## The order parameter

**Student:** A layer that orders into the $(\sqrt3\times\sqrt3)R30^\circ$ pattern goes from no modulation to some modulation. Why can't I describe it by a real amplitude and a free energy that is even in that amplitude?

**Lecturer:** Evenness has to come from a symmetry, so we must first find the symmetries. Take these premises. The adsorption sites are the hollows of one kind on a rigid, unreconstructed fcc(111) surface, and each holds at most one adsorbate. The layer is at temperature $T$ and exchanges adsorbates with a reservoir at chemical potential $\mu$. The competing states are the uniform one and those with the periodicity of the $\sqrt3$ cell.

The sites form a triangular lattice $\mathbf R=h\mathbf a_1+l\mathbf a_2$, with integers $h,l$ and

$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right),$$

where the $x$ axis runs along a close-packed row. The reciprocal basis, defined by $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, is

$$\mathbf b_1=\frac{2\pi}{a}\left(1,-\tfrac1{\sqrt3}\right),\qquad \mathbf b_2=\frac{2\pi}{a}\left(0,\tfrac2{\sqrt3}\right).$$

The corner of the Brillouin zone, $\mathbf K=\frac{4\pi}{3a}(1,0)$, satisfies

$$3\mathbf K=2\mathbf b_1+\mathbf b_2. \tag{1}$$

So $3\mathbf K$ is a reciprocal-lattice vector, whereas $\mathbf K$ and $2\mathbf K$, whose components in this basis are fractional, are not.

**Student:** I asked about a superstructure and you have given me a wave vector.

**Lecturer:** Evaluate the wave on the sites. With $\omega=e^{2\pi i/3}$,

$$e^{i\mathbf K\cdot\mathbf R}=\omega^{s},\qquad s=(2h+l)\bmod 3.$$

The label $s=0,1,2$ divides the lattice into three sublattices. The sublattice $s=0$ is spanned by $\mathbf a_1+\mathbf a_2$ and $2\mathbf a_2-\mathbf a_1$. These vectors have length $\sqrt3\,a$ and are turned by $30^\circ$ from $\mathbf a_1$ and $\mathbf a_2$, so they span your superstructure cell.

A state with this periodicity has three mean occupancies $n_0,n_1,n_2$. Their discrete Fourier transform defines the coverage $\theta$ and the order parameter $\psi$:

$$\theta=\frac13\sum_s n_s,\qquad \psi=\frac13\sum_s n_s\,\omega^{-s}.$$

Since $1+\omega+\omega^2=0$, the inverse is

$$n_s=\theta+\psi\,\omega^s+\psi^*\omega^{-s}=\theta+2\rho\cos\left(\varphi+\frac{2\pi s}{3}\right), \tag{2}$$

where $\psi=\rho e^{i\varphi}$ and $\rho\ge0$. Three occupancies minus one coverage leave two real numbers, which is why $\psi$ is complex. In this normalization the perfect pattern $(n_0,n_1,n_2)=(1,0,0)$ has $\theta=\psi=1/3$.

## The invariants

**Student:** Then what does the free energy look like?

**Lecturer:** Let $\Phi(\psi)$ be the grand potential per site for a spatially uniform $\psi$, already minimized over the coverage. The Landau premise has two parts. First, $\Phi$ is a continuous function that is analytic near $\psi=0$ in the real and imaginary parts of $\psi$, in $T$ and in $\mu$. Second, the equilibrium state is its global minimum.

Now $\Phi$ cannot change under a symmetry of the surface. Replacing $n(\mathbf R)$ by $n(\mathbf R+\mathbf a_2)$ replaces $n_s$ by $n_{s+1}$, and by (2) this sends $\psi\to\omega\psi$. A monomial $\psi^p\psi^{*q}$ acquires the factor $\omega^{p-q}$, so it survives if and only if $p-q$ is a multiple of 3. By (1), that is the condition that its total wave vector $(p-q)\mathbf K$ be a reciprocal-lattice vector. Through fourth order the nonconstant survivors are

$$|\psi|^2,\qquad \psi^3,\qquad \psi^{*3},\qquad |\psi|^4.$$

**Student:** Reality of $\Phi$ allows $C\psi^3+C^*\psi^{*3}$ with complex $C$. You can't appeal to a sixfold axis to make $C$ real, because the stacking of the substrate leaves a threefold one.

**Lecturer:** I use a mirror instead. An fcc(111) surface has a mirror plane through each hollow, perpendicular to the close-packed row. The reflection $x\to-x$ maps $(h,l)$ to $(-h-l,\,l)$, hence $s$ to $-s$ modulo 3, hence $\psi$ to $\psi^*$. That makes $C$ real. The threefold rotation maps $(h,l)$ to $(-h-l,\,h)$, which leaves $s$ unchanged modulo 3 and imposes nothing further. These operations and the translations generate the symmetry group of the surface. Writing $C=-w$ and $\Delta\Phi=\Phi(\psi)-\Phi(0)$, we have

$$\Delta\Phi=r|\psi|^2-w\left(\psi^3+\psi^{*3}\right)+u|\psi|^4+O(\rho^5), \tag{3}$$

with real coefficients $r,w,u$ that depend on $T$ and $\mu$.

**Student:** I still expect $\psi$ and $-\psi$ to be the same wave, shifted by half a period.

**Lecturer:** That shift does not carry the lattice into itself. For $\psi=\rho$, equation (2) gives the occupancies $(\theta+2\rho,\ \theta-\rho,\ \theta-\rho)$, with one rich sublattice. For $\psi=-\rho$ it gives $(\theta-2\rho,\ \theta+\rho,\ \theta+\rho)$, with two rich sublattices that form a honeycomb. No permutation of the sublattices turns one pattern into the other, so no symmetry of the surface makes $\Phi$ even.

**Student:** And where is the Potts symmetry?

**Lecturer:** The operations $\psi\to\omega\psi$ and $\psi\to\psi^*$ are a cyclic permutation and a transposition of the three sublattices. Together they generate all six permutations of three labels, which is the symmetry group of the three-state Potts model.

The cubic term equals $-2w\rho^3\cos3\varphi$ and selects the phase. For $w>0$ it is lowest at $\varphi=0,\ 2\pi/3,\ 4\pi/3$, the three choices of one rich sublattice. For $w<0$ it is lowest at $\varphi=\pi/3,\ \pi,\ 5\pi/3$, the three honeycombs. In either case there are three degenerate states $\psi_j$, and

$$\operatorname{Re}\left(\psi_j\psi_k^*\right)=\rho^2\cos\frac{2\pi(j-k)}{3}=\frac{\rho^2}{2}\left(3\delta_{jk}-1\right).$$

A bilinear coupling between two such states depends on whether their labels agree, and that is the Potts interaction.

## The jump

**Student:** The disordered state is a local minimum for as long as $r>0$. Why shouldn't order set in smoothly at $r=0$?

**Lecturer:** Because another minimum gets lower first. Truncate (3) after the quartic term, suppose $u>0$ and $w\ne0$, and insert the best phase. Completing the square gives

$$\Delta\Phi=r\rho^2-2|w|\rho^3+u\rho^4=\rho^2\left[r-\frac{w^2}{u}+u\left(\rho-\frac{|w|}{u}\right)^2\right]. \tag{4}$$

For $r>w^2/u$ the bracket is positive at every $\rho$, so the disordered state is the global minimum. For $r<w^2/u$ the bracket is negative around $\rho=|w|/u$, so an ordered state lies lower. The transition therefore occurs at

$$r_t=\frac{w^2}{u},\qquad \rho_t=\frac{|w|}{u}. \tag{5}$$

The amplitude jumps from zero to $\rho_t$ while $r$ is still positive.

Setting the derivative of (4) to zero gives $2u\rho^2-3|w|\rho+r=0$ for the nonzero stationary points, so

$$\rho_\pm=\frac{3|w|\pm\sqrt{9w^2-8ur}}{4u}.$$

The ordered minimum $\rho_+$ exists for $r<9w^2/(8u)$ and the disordered minimum for $r>0$, so both are present between these limits. At $r=r_t$ we get $\rho_+=\rho_t$ and $\rho_-=\rho_t/2$, and the barrier per site between the two minima is

$$\Delta\Phi(\rho_-)=\frac{w^4}{16u^3}. \tag{6}$$

At a minimum, the derivative of $\Delta\Phi$ with respect to $r$ at fixed $w$ and $u$ is $\rho^2$. It jumps by $w^2/u^2$ at the transition. A first derivative of the equilibrium potential is discontinuous, so the transition is of first order.

Two minima of equal depth, at $\rho=0$ and $\rho=\rho_t$, mark the transition on the middle curve of the figure, which shows (4) in units of the barrier (6) for three values of $r$ at fixed $w$ and $u$. At $r=9r_t/8$ the ordered state is only a flat shoulder. At $r=7r_t/8$ it is already the global minimum, although the disordered state is still locally stable behind a barrier.

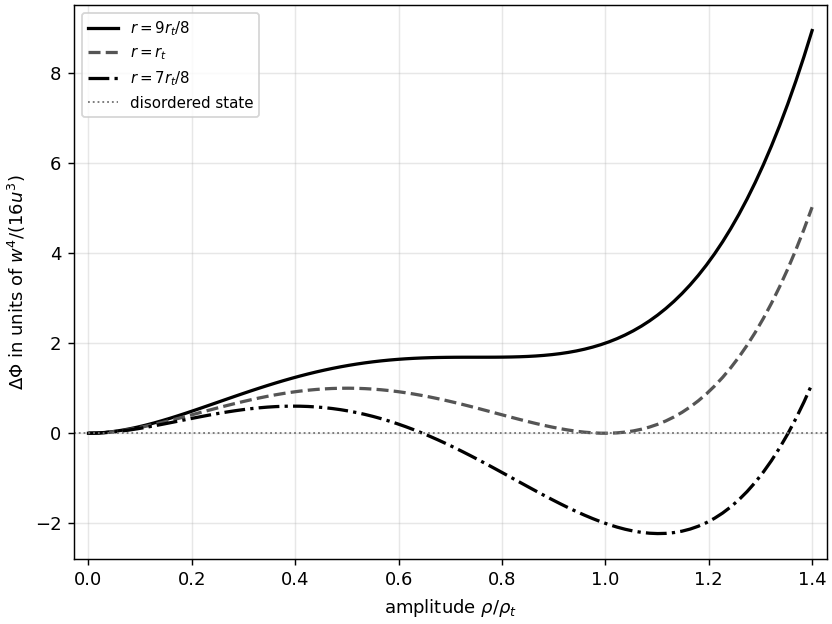

**Student:** You expanded in small $\rho$ and then found a finite $\rho$. The terms you dropped could undo the jump.

**Lecturer:** The values (5) rest on the truncation, but the existence of a jump does not. Suppose that order did set in continuously at some $T$ and $\mu$. Nonzero global minima would approach $\psi=0$ there, and by continuity $\psi=0$ would be a global minimum at that point. Now examine the full function there.

- If $r>0$, then $\psi=0$ is a nondegenerate minimum. By the implicit-function theorem it is the sole stationary point in a small disc, for all nearby $T$ and $\mu$. No other minimum can approach it.
- If $r<0$, then $\psi=0$ is a local maximum.
- If $r=0$ and $w\ne0$, then $\Delta\Phi=-2|w|\rho^3+O(\rho^4)$ along the best phase. This is negative for small $\rho$, so $\psi=0$ is not a minimum.

Each case contradicts the supposition. Under the Landau premise a continuous onset requires $r=0$ and $w=0$ together, and any ordering transition with $w\ne0$ is a jump.

**Student:** So symmetry alone forces every such layer to order by a jump?

**Lecturer:** No, the proof also used the Landau premise. By Baxter's theorem, the ferromagnetic nearest-neighbour Potts model on the square lattice has a transition without latent heat when it has up to four states. The three-state model has our symmetry group, so in two dimensions that group alone cannot imply a first-order transition. The cubic invariant and the Potts symmetry follow from the geometry. The jump follows once we also minimize an analytic function of a uniform $\psi$, which leaves out spatial fluctuations of the order parameter.

## The coefficients of a lattice gas

**Student:** An allowed term can still have a zero coefficient. With pair interactions the energy is quadratic in the occupancies, so where would a cubic term come from?

**Lecturer:** From the entropy. Let each pair of adsorbates on neighbouring sites cost an energy $\varepsilon>0$, and measure $\mu$ from the energy of an isolated adsorbate. As the mean-field premise, let the sites be occupied independently, with probabilities $n_s$.

The six neighbours of a site lie at $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_2-\mathbf a_1)$, three on each of the other two sublattices. A lattice of $N$ sites thus has $3\times N/3=N$ bonds between each pair of sublattices. The Helmholtz free energy per site is

$$f=\varepsilon\,(n_0n_1+n_1n_2+n_2n_0)+\frac{k_BT}{3}\sum_s g(n_s), \tag{7}$$

where $g(n)=n\ln n+(1-n)\ln(1-n)$.

Put $d_s=n_s-\theta=\psi\omega^s+\psi^*\omega^{-s}$, and let angle brackets denote the average over $s$. The average of $\omega^{ms}$ is 1 when the integer $m$ is a multiple of 3 and zero otherwise. The binomial theorem then gives $\langle d\rangle=0$ and

$$\langle d^2\rangle=2|\psi|^2,\qquad \langle d^3\rangle=\psi^3+\psi^{*3},\qquad \langle d^4\rangle=6|\psi|^4.$$

The third moment is nonzero because $e^{3i\mathbf K\cdot\mathbf R}=1$ on every site, which is equation (1) again.

Since the $d_s$ sum to zero, $d_0d_1+d_1d_2+d_2d_0=-\tfrac12\sum_s d_s^2=-3|\psi|^2$. The energy per site is therefore $3\varepsilon\theta^2-3\varepsilon|\psi|^2$, with no cubic term, as you expected. For the entropy take $0<\theta<1$ and abbreviate $\sigma=\theta(1-\theta)$. The derivatives of $g$ at $\theta$ are

$$g''=\frac1\sigma,\qquad g'''=-\frac{1-2\theta}{\sigma^2},\qquad g''''=\frac{2(1-3\sigma)}{\sigma^3}.$$

Taylor's theorem gives

$$\langle g(n)\rangle=g(\theta)+g''|\psi|^2+\frac{g'''}{6}\left(\psi^3+\psi^{*3}\right)+\frac{g''''}{4}|\psi|^4+O(\rho^5).$$

So $f$ is the uniform part $f_0=3\varepsilon\theta^2+k_BT\,g(\theta)$ plus a series of the form (3), with the coefficients

$$r=\frac{k_BT}{\sigma}-3\varepsilon,\qquad w=\frac{k_BT\,(1-2\theta)}{6\sigma^2},\qquad u_0=\frac{k_BT\,(1-3\sigma)}{2\sigma^3}. \tag{8}$$

The cubic coefficient is positive below half coverage, favouring one rich sublattice, and negative above it, favouring the honeycomb. It vanishes at $\theta=1/2$, where the symmetry $g(n)=g(1-n)$ removes the odd derivatives.

**Student:** Those are coefficients at fixed coverage, but you promised a reservoir. The coverage can shift when the layer orders, and that might cancel $w$.

**Lecturer:** That step is why I wrote $u_0$. We must minimize $f-\mu\theta$ over $\theta$. Let $\theta_d$ be the coverage of the disordered state, fixed by

$$\mu=f_0'(\theta_d)=6\varepsilon\theta_d+k_BT\ln\frac{\theta_d}{1-\theta_d}. \tag{9}$$

The solution is unique because $c=f_0''=6\varepsilon+k_BT/\sigma$ is positive. From here on, $\sigma$ and all coefficients are evaluated at $\theta_d$.

Write $\theta=\theta_d+\eta$. Equation (9) removes the term linear in $\eta$ alone. Since $\partial r/\partial\theta=k_BT\,g'''=-6w$, the leading terms that contain $\eta$ are

$$\tfrac12c\,\eta^2-6w\,\eta\,|\psi|^2.$$

They are lowest at

$$\eta=\frac{6w}{c}|\psi|^2, \tag{10}$$

where they sum to $-18w^2|\psi|^4/c$. As $\eta$ is of order $\rho^2$, the remaining terms, such as $\eta\psi^3$ and $\eta^3$, are of fifth or higher order. The reservoir therefore leaves $r$ and $w$ unchanged and lowers the quartic coefficient. With $t=k_BT/\varepsilon$ and $(1-2\theta_d)^2=1-4\sigma$,

$$u=u_0-\frac{18w^2}{c}=\frac{k_BT}{2\sigma^2}\,\frac{t+6-18\sigma}{t+6\sigma}. \tag{11}$$

Because $\sigma\le1/4$, this is positive, as (4) required.

Now insert (8) and (11) into the condition $ru=w^2$ and clear the denominators. The transition line of the quartic theory is

$$18\sigma\,(t-3\sigma)(t+6-18\sigma)=(1-4\sigma)\,t\,(t+6\sigma), \tag{12}$$

and on that line the amplitude jumps by

$$\rho_t=\frac{|1-2\theta_d|}{3}\,\frac{t+6\sigma}{t+6-18\sigma}. \tag{13}$$

The jump is nonzero for every $\theta_d\ne1/2$.

## Sulfur on Pd(111)

**Student:** What does that give for sulfur on Pd(111)?

**Lecturer:** Model the layer as this lattice gas, with at most one S atom in each fcc hollow and an assumed nearest-neighbour repulsion $\varepsilon$ of 50 meV. The numbers that follow belong to this model, treated in mean field and truncated at fourth order, and are not properties of the real surface.

Choose the point on the transition line where the disordered phase has $\theta_d=1/3$, so that $\sigma=2/9$. Equation (12) becomes

$$36\,(3t-2)(t+2)=t\,(3t+4).$$

Its positive root is $t$ = 0.6809. The transition temperature is thus 395.1 K, and by (9) the chemical potential is 76.4 meV. At the same coverage $r$ vanishes at $k_BT=3\sigma\varepsilon$, that is, at 386.8 K. The transition lies 8.2 K above that limit of local stability. At the transition the formulas give:

| Quantity | Equation | Value |
|---|---|---|
| Quadratic coefficient $r$ | (8) | 3.20 meV |
| Cubic coefficient $w$ | (8) | 38.3 meV |
| Quartic coefficient $u$ | (11) | 459 meV |
| Barrier per site | (6) | 0.00139 meV |
| Jump in amplitude $\rho_t$ | (13) | 0.0835 |
| Jump in coverage $\eta$, to order $\rho_t^2$ | (10) | 0.0035 |

**Student:** And what has happened to the sulfur atoms in that jump?

**Lecturer:** Since $w>0$, they have enriched one of the three sublattices. By (2), its occupancy rises from $1/3$ to $\theta_d+\eta+2\rho_t$ = 0.50, while the other two fall to $\theta_d+\eta-\rho_t$ = 0.25. The model layer passes discontinuously from no order to a fraction $3\rho_t$ = 0.25 of the amplitude of the perfect $(\sqrt3\times\sqrt3)R30^\circ$ pattern, in any one of its three Potts states.